# Brillouin precursor: arrival time and algebraic decay

A sine wave switched on at the face of a Lorentz dielectric sends a low-frequency pulse into the medium. This page derives when the pulse arrives, how high it is and how wide it becomes, first without and then with absorption.

## 1. Premises and conventions

- The medium fills $z>0$. It is linear, homogeneous, isotropic, non-magnetic and local. A plane wave travels towards $+z$.
- Time dependence is $e^{-i\omega t}$, and the transform pair is
$$F(\omega)=\int_{-\infty}^{\infty} f(t)\,e^{i\omega t}\,dt,\qquad f(t)=\frac1{2\pi}\int F(\omega)\,e^{-i\omega t}\,d\omega .$$
- The field just inside the face is $E(0,t)=A\sin(\omega_c t)$ for $t>0$ and zero for $t<0$.
- The refractive index is that of a single Lorentz resonance,
$$n^2(\omega)=1+\frac{\omega_p^2}{\omega_0^2-\omega^2-2i\delta\omega},\qquad 0\le\delta<\omega_0/2 .$$
- The wave number is $k(\omega)=\omega n(\omega)/c$, with the branch of $n$ that tends to $+1$ at high frequency.

For $\operatorname{Im}\omega>0$ the spectrum of the input is
$$F(\omega)=A\int_0^\infty \sin(\omega_c t)\,e^{i\omega t}dt=\frac{A\,\omega_c}{\omega_c^2-\omega^2},\qquad F(0)=\frac{A}{\omega_c}. \tag{1}$$
Each frequency component acquires the factor $e^{ikz}$, so
$$E(z,t)=\frac1{2\pi}\int_C F(\omega)\,e^{i[k(\omega)z-\omega t]}\,d\omega , \tag{2}$$
where $C$ runs from left to right in the upper half-plane.

**Definition of the precursor.** The poles of $n^2$ lie at $-i\delta\pm\sqrt{\omega_0^2-\delta^2}$ and its zeros at $-i\delta\pm\sqrt{\omega_0^2+\omega_p^2-\delta^2}$. None of them lies in the upper half-plane. The path $C$ may therefore be lowered onto the real axis in a window $|\omega|\le\Omega$ with $\Omega<\omega_c$ and $\Omega<\omega_0$, while it passes above all singularities outside the window. The Brillouin precursor is the contribution of this window:
$$E_B(z,t)=\frac1{2\pi}\int_{-\Omega}^{\Omega}F(\omega)\,e^{i[k(\omega)z-\omega t]}\,d\omega . \tag{3}$$
The rest of the path carries the high-frequency part and the carrier. It is not part of $E_B$.

## 2. Wave number near zero frequency

Expand the Lorentz term to second order in $\omega$:
$$n^2=1+\frac{\omega_p^2}{\omega_0^2}+\frac{2i\delta\,\omega_p^2}{\omega_0^4}\,\omega+\frac{\omega_p^2}{\omega_0^4}\left(1-\frac{4\delta^2}{\omega_0^2}\right)\omega^2+O(\omega^3).$$
The term $-4\delta^2/\omega_0^2$ comes from the square of $2i\delta\omega/\omega_0^2$ in the geometric series. Now write $n=n_0+n_1\omega+n_2\omega^2+\dots$ and compare powers of $\omega$ in $n^2$:

- Order 0: $n_0^2=1+\omega_p^2/\omega_0^2$.
- Order 1: $2n_0n_1=2i\delta\omega_p^2/\omega_0^4$.
- Order 2: $2n_0n_2+n_1^2=(\omega_p^2/\omega_0^4)(1-4\delta^2/\omega_0^2)$.

Multiplication by $\omega/c$ gives
$$k(\omega)=\frac{n_0}{c}\,\omega+i a\,\omega^2+b\,\omega^3+O(\omega^4), \tag{4}$$
$$a=\frac{\delta\,\omega_p^2}{n_0c\,\omega_0^4},\qquad
b=\frac{1}{2n_0c}\left[\frac{\omega_p^2}{\omega_0^4}\left(1-\frac{4\delta^2}{\omega_0^2}\right)+\frac{\delta^2\omega_p^4}{n_0^2\,\omega_0^8}\right]. \tag{5}$$
The coefficient $a$ describes absorption and vanishes with $\delta$. The coefficient $b$ describes dispersion and is positive because $\delta<\omega_0/2$.

Introduce the time measured from the low-frequency arrival,
$$\tau=t-\frac{n_0z}{c}.$$
The exponent in (3) becomes
$$i(kz-\omega t)=-i\omega\tau-az\,\omega^2+ibz\,\omega^3+z\,O(\omega^4). \tag{6}$$

## 3. No absorption: an Airy pulse

Set $\delta=0$, so that $a=0$. Then $k$ is real and odd in the window. Choose the scaled variables
$$\omega=\frac{s}{(3bz)^{1/3}},\qquad \tau=(3bz)^{1/3}\,T .$$
At fixed $s$ and $T$ the phase tends to $s^3/3-Ts$ as $z\to\infty$, since the next term, $z\,O(\omega^5)$, falls as $z^{-2/3}$. The spectrum tends to $F(0)$.

The limit may be taken inside the integral for the following reason. Choose $\Omega$ so small that $k''(\omega)>0$ for $0<\omega\le\Omega$, which is possible because $b>0$. Then $k'(\omega)-n_0/c\ge\gamma\omega^2$ in the window, for some $\gamma>0$. The derivative of the phase with respect to $s$ is therefore at least $\gamma s^2/(3b)-T$, and it is monotonic on each side of $s=0$. The amplitude $F$ is bounded and also monotonic on each side. The first-derivative test for oscillatory integrals then bounds the contribution of $|s|>S$ by a constant times $1/S^2$, independently of $z$. For $|s|\le S$ the integrand converges uniformly.

With the integral representation
$$\operatorname{Ai}(x)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i(s^3/3+xs)}\,ds$$
the result is
$$\boxed{E_B\simeq\frac{A}{\omega_c}\,\frac{1}{(3bz)^{1/3}}\;\operatorname{Ai}\!\left(-\frac{\tau}{(3bz)^{1/3}}\right)\qquad(\delta=0).} \tag{7}$$

The amplitude falls as $z^{-1/3}$ and the time scale grows as $z^{1/3}$. The highest maximum of the Airy function lies at $T=T_1=$ 1.019, so the main peak arrives at
$$t=\frac{n_0z}{c}+T_1(3bz)^{1/3}.$$

## 4. With absorption: a Gaussian pulse

Now let $\delta>0$ be fixed and let $z$ grow.

**Step 1: absorption bounds the integrand.** For real $\omega>0$,
$$\operatorname{Im}n^2=\frac{2\delta\omega\,\omega_p^2}{(\omega_0^2-\omega^2)^2+4\delta^2\omega^2}>0 .$$
The root $n$ with positive real part then has a positive imaginary part, so $\operatorname{Im}k>0$. Since $n(-\omega)=n(\omega)^*$ on the real axis, $k(-\omega)=-k(\omega)^*$ and $\operatorname{Im}k$ is even. The ratio $\operatorname{Im}k/\omega^2$ is continuous and positive in the window, with the value $a$ at $\omega=0$. It has a positive minimum $m$, and
$$\left|e^{ikz}\right|\le e^{-m\omega^2z}\qquad(|\omega|\le\Omega). \tag{8}$$

**Step 2: scale with the absorption length in frequency.** Put
$$\omega=\frac{s}{\sqrt{az}},\qquad \tau=\sqrt{az}\;y .$$
The quadratic term of (6) becomes $-s^2$ and the linear term becomes $-iys$. The cubic term becomes
$$ibz\,\omega^3=i\varepsilon s^3,\qquad \varepsilon=\frac{b}{a^{3/2}z^{1/2}},$$
which vanishes as $z\to\infty$ at fixed $s$. Higher terms vanish faster.

**Step 3: take the limit.** By (8) the integrand is bounded by a constant times $e^{-(m/a)s^2}$, which is integrable and independent of $z$. Dominated convergence gives
$$\sqrt{az}\,E_B\;\to\;\frac{A}{\omega_c}\,\frac1{2\pi}\int_{-\infty}^{\infty}e^{-s^2-iys}\,ds=\frac{A}{\omega_c}\,\frac{e^{-y^2/4}}{2\sqrt\pi}.$$
In the original variables,
$$\boxed{E_B\simeq\frac{A}{\omega_c}\,\frac{1}{\sqrt{4\pi az}}\;\exp\!\left[-\frac{(t-n_0z/c)^2}{4az}\right]\qquad(\delta>0).} \tag{9}$$

The peak field and the full width at half maximum of the field are
$$E_{\rm peak}\simeq\frac{A}{\omega_c\sqrt{4\pi az}}\propto z^{-1/2},\qquad
\Delta t\simeq4\sqrt{az\ln2}\propto z^{1/2}. \tag{10}$$
The time integral of (9) is $A/\omega_c=F(0)$ at every depth. The pulse becomes lower because it spreads, while its area is preserved: the component at $\omega=0$ is not absorbed.

**Comparison with the carrier.** The steady wave at $\omega_c$ has amplitude $Ae^{-\kappa z}$ with $\kappa=\operatorname{Im}k(\omega_c)>0$. This is Beer–Lambert decay, written for the field. The ratio of the precursor peak to the carrier is
$$\frac{E_{\rm peak}}{Ae^{-\kappa z}}\simeq\frac{e^{\kappa z}}{\omega_c\sqrt{4\pi az}},$$
which grows without bound as $z\to\infty$.

## 5. Arrival time of the absorbed pulse

Equation (9) puts the peak at $\tau=0$ on the scale of the pulse width. The cubic term supplies the next correction. To first order in $\varepsilon$ the integrand of step 3 gains the factor $1+i\varepsilon s^3$. Since $\partial_y^3e^{-iys}=is^3e^{-iys}$, this factor acts as $1+\varepsilon\,\partial_y^3$ on the Gaussian:
$$\left(1+\varepsilon\frac{d^3}{dy^3}\right)e^{-y^2/4}
=e^{-y^2/4}\left[1+\varepsilon\left(\frac{3y}{4}-\frac{y^3}{8}\right)\right].$$
The derivative of its logarithm near $y=0$ is $-y/2+3\varepsilon/4$ to first order. It vanishes at $y=3\varepsilon/2$, which means $\tau=\tfrac32\varepsilon\sqrt{az}$.

Corrections of order $\varepsilon^2$ come from the quadratic term of $F$, the quartic term of $k$ and the square of $i\varepsilon s^3$. The relation $k(-\omega)=-k(\omega)^*$ makes even coefficients of $k$ imaginary, so all three corrections are real and even in $s$. They give even functions of $y$ and cannot by themselves move a peak from $y=0$. The next change of $y$ is thus of order $\varepsilon^3$, and
$$\boxed{t_{\rm peak}=\frac{n_0z}{c}+\frac{3b}{2a}+O(1/z).} \tag{11}$$
The delay behind $n_0z/c$ approaches a constant, whereas in the lossless medium it grows as $z^{1/3}$.

## 6. How the two pulses join, and where the saddles meet

Keep the quadratic and cubic terms of (6), drop the higher ones, and replace $F$ by $F(0)$. With the scaled variables of section 3, and $\omega$ extended to the whole axis, the exponent is
$$\frac{is^3}{3}-\mu s^2-iTs,\qquad \mu=\left(\frac{z}{z_\times}\right)^{1/3},\qquad z_\times=\frac{9b^2}{a^3}. \tag{12}$$
The substitution $s=u-i\mu$ removes the quadratic term:
$$\frac{is^3}{3}-\mu s^2-iTs=\frac{iu^3}{3}+i(\mu^2-T)u+\frac{2\mu^3}{3}-\mu T .$$
For real $s$ the new variable runs along $\operatorname{Im}u=\mu>0$. This line can be shifted to the real axis to give the Airy integral, so this cubic model yields
$$E_B=\frac{A}{\omega_c(3bz)^{1/3}}\;e^{2\mu^3/3-\mu T}\,\operatorname{Ai}(\mu^2-T). \tag{13}$$
For $\mu\to0$ it becomes (7). For $\mu\to\infty$ at $T=0$, the asymptotic form $\operatorname{Ai}(x)\simeq e^{-2x^{3/2}/3}/(2\sqrt\pi\,x^{1/4})$ turns it into the peak value of (9). The depth $z_\times$ sets the scale of the change from $z^{-1/3}$ to $z^{-1/2}$.

The highest peak of the cubic model (13) is compared with the Airy peak of (7) and the Gaussian peak of (10) as the depth grows; in the scaled variables no medium parameter remains to be fixed. The model follows the Airy limit at small $z/z_\times$ and the Gaussian limit at large $z/z_\times$, and lies below both in between. The two limits cross at $z/z_\times=$ 0.021, well before $z_\times$ itself.

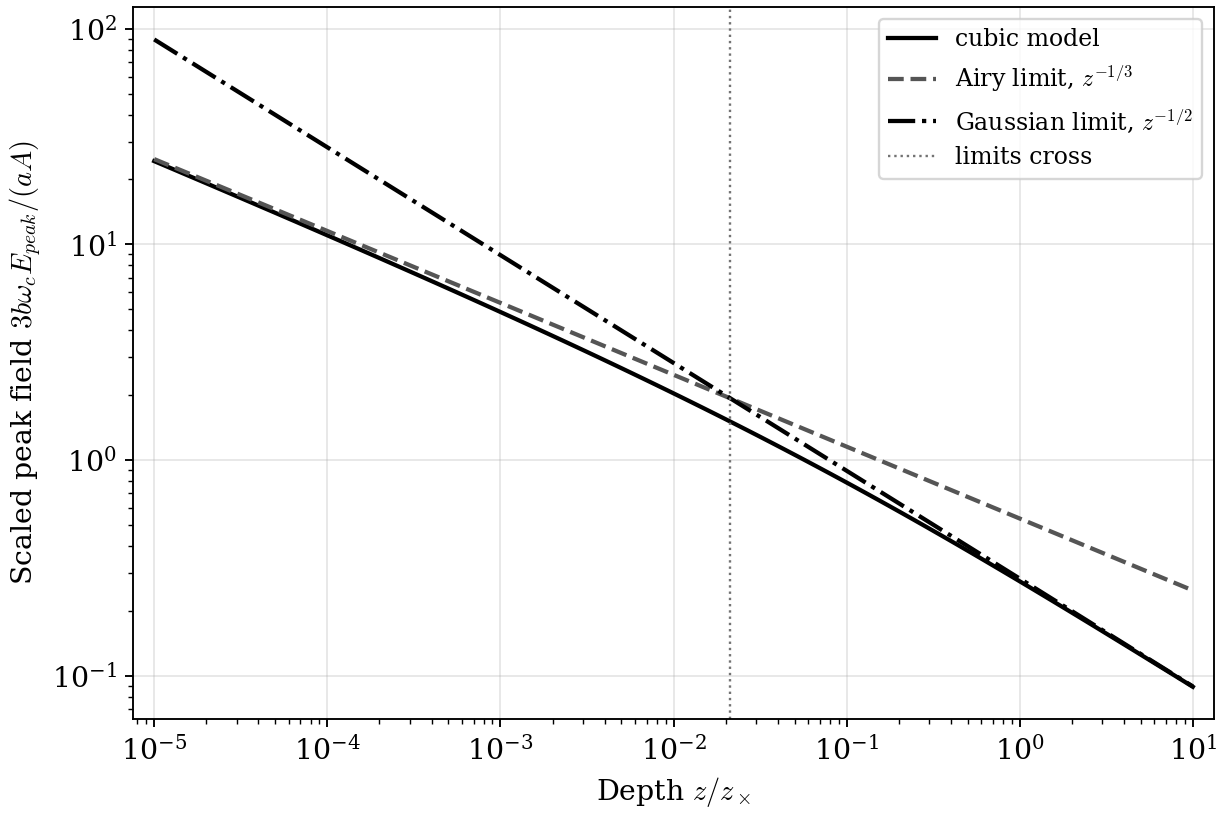

The saddle points are the zeros of the derivative of the exponent, $u=\pm\sqrt{T-\mu^2}$, or
$$s=-i\mu\pm\sqrt{T-\mu^2}.$$
They coalesce at $T=\mu^2$, which is
$$t=\frac{n_0z}{c}+\frac{a^2z}{3b}. \tag{14}$$
Without absorption this is $n_0z/c$. With absorption it is later, and (13) contains the factor $e^{-\mu^3/3}=e^{-z/(3z_\times)}$ there. At $T=0$, by contrast, one saddle sits at $s=0$, where the exponent vanishes. The passage of this saddle through zero frequency produces the algebraically decaying peak.

## 7. Illustration: a model dielectric with Brillouin's resonance frequency

Take a model dielectric with $\omega_0=$ 4 × 10¹⁶ s$^{-1}$. The remaining medium parameters are assumed: $\omega_p^2=$ 2 × 10³³ s$^{-2}$ and $\delta=$ 2.8 × 10¹⁵ s$^{-1}$. The carrier has $\omega_c=$ 10¹⁶ s$^{-1}$.

**Coefficients.** Equation (5) gives

- $n_0=$ 1.50,
- $a=$ 4.86 fs²/mm,
- $b=$ 0.854 fs³/mm.

The crossover depth from (12) is $z_\times=$ 57.0 µm. All depths below are more than ten times larger, so the Gaussian result (10) is used.

| Depth (mm) | $n_0z/c$ (ps) | $E_{\rm peak}/A$ | $\Delta t$ (fs) | $\kappa z$ |
|---|---|---|---|---|
| 1 | 5.00 | 0.0128 | 7.34 | 543 |
| 4 | 20.0 | 0.00640 | 14.7 | 2170 |
| 16 | 80.1 | 0.00320 | 29.4 | 8690 |

Each fourfold increase in depth halves the peak and doubles the width. The carrier amplitude is multiplied by $e^{-\kappa z}$, and at the first depth it is already far below the precursor peak.

**Arrival.** By (11) the peak follows $n_0z/c$ by 0.263 fs. At a depth of 1 mm the saddles of the cubic model coalesce 9.24 fs after $n_0z/c$, which is later than the peak.

**Check against the full index.** At 1 mm and at the time given by (11), numerical integration of (3) with the full Lorentz index, the full spectrum (1) and $\Omega=6/\sqrt{az}$ gives $E_B/A=$ 0.01277. The Gaussian peak formula gives 0.01279.